The figure has three stacked panels that share a horizontal axis, the inverse temperature $\beta J$ from 0 (hot) to 6 (cold). Here $\beta=1/k_BT$, and $J$ is the strength of an antiferromagnetic coupling. The system is a small model magnet of four spins 1/2, two on each of two ladder rungs, with every pair coupled equally. The curves are exact. Black diamonds at $\beta J=2$ come from Monte Carlo runs of 20000 independent paths through the magnet's states.

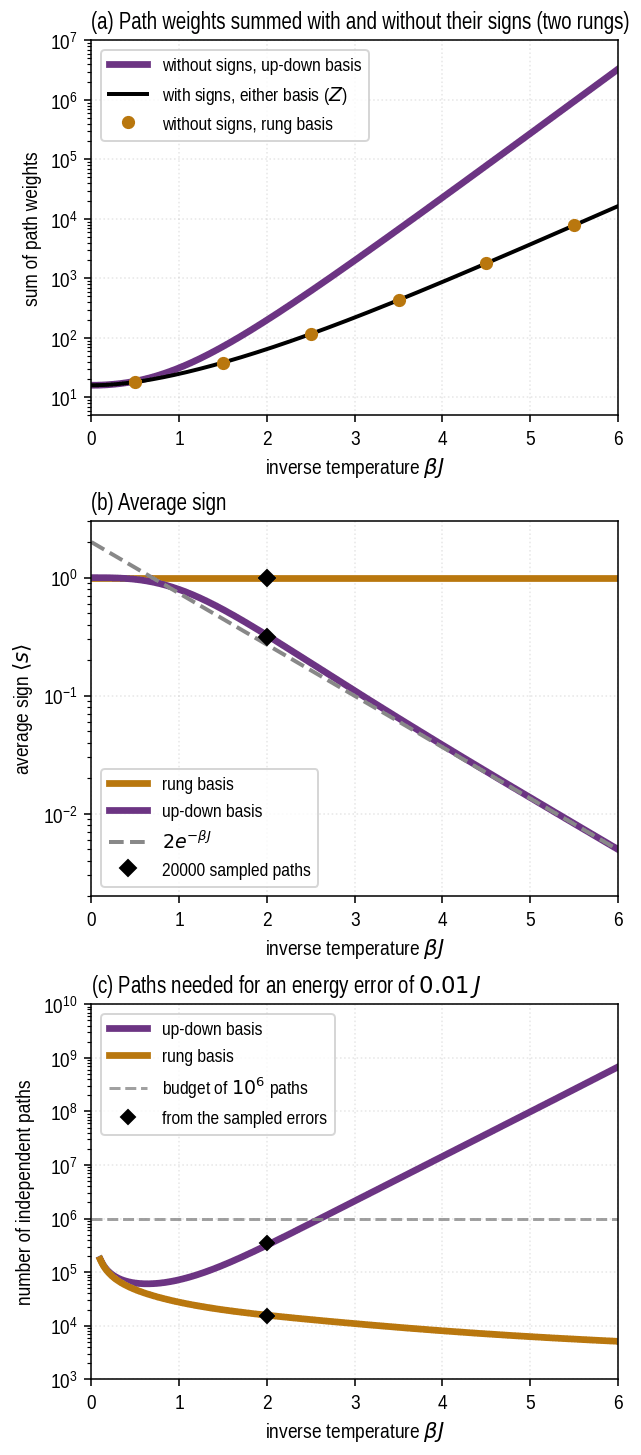

**Panel (a), top,** shows sums of path weights on a logarithmic scale. A purple and a black curve start together at 16, the number of states. The purple one climbs more steeply, to about $3\times10^6$ at the right edge, where the black one reaches about $1.6\times10^4$. Six orange dots lie on the black curve.

**Panel (b), middle,** shows the average sign, also on a logarithmic scale. An orange line runs flat at 1. A purple curve starts with it, bends down near $\beta J=1$ and becomes a straight descent to about 0.005. A grey dashed line, $2e^{-\beta J}$, starts at 2 and merges with the purple curve on the cold side. One diamond sits on the orange line, the other on the purple curve near 0.3.

**Panel (c), bottom,** shows how many independent paths give the energy to within $0.01\,J$, on a logarithmic scale from $10^3$ to $10^{10}$. Purple and orange start together near $2\times10^5$. Orange falls all the way, to about $5\times10^3$. Purple dips to a minimum near $\beta J=0.6$, then rises in an almost straight line to about $7\times10^8$. A grey dashed horizontal line marks a budget of $10^6$ paths, and purple crosses it near $\beta J=2.6$. A diamond lies on each curve.

**What it means**

The colours stand for two ways of describing the same magnet. Purple labels each spin up or down. Orange labels each rung by the joint state of its two spins, a singlet or one of three triplets. In the up-down description some paths carry negative weight, so the simulation samples them by magnitude and restores the signs afterwards. The average sign is the black curve of panel (a) divided by the purple one: what survives the cancellation. In the rung description no path is negative, and nothing cancels.

Suppose you need the energy to $0.01\,J$ and can afford $10^6$ independent paths. The crossing in panel (c) is then the coldest setting for the up-down basis: $k_BT\approx J/2.6\approx0.38\,J$. The rung basis stays within budget over the whole range drawn. At its cold end, the same million paths would shrink the error to about $0.01\,J\times\sqrt{5\times10^3/10^6}\approx0.0007\,J$.

More computing buys little cooling in the up-down basis. Lift the dashed line in panel (c) by two decades, a hundredfold budget, and its crossing with purple slides only from 2.6 to about 5. Panel (b) shows why: on the cold side, each further unit of $\beta J$ cuts the average sign to little more than a third. The required number of paths scales roughly as one over that sign squared, so it grows by a factor of nearly 7. Accepting an error of $0.1\,J$ instead of $0.01\,J$ moves the crossing just as far, because the number of paths goes as the inverse square of the error. For another target, multiply your budget by (allowed error$/0.01\,J)^2$, draw the dashed line at that height and read off where purple crosses it.

The hot end has a cost of its own. Both curves rise there although the average sign is close to 1, because this method obtains the energy from the number of steps in a path divided by $\beta$, which magnifies fluctuations when $\beta$ is small. Changing the basis hardly helps there.

For longer ladders, choose the rung basis if leg and diagonal couplings are equal and the ladder is open or closes into a ring with an even number of rungs; it then has no negative paths. An odd ring of three or more rungs retains some. Do not carry the limit of 2.6 over to longer ladders: in open ladders of two to five rungs at $\beta J=2$, each added rung cuts the up-down average sign by a factor of about 2.2, which makes the sign's share of the cost about five times larger.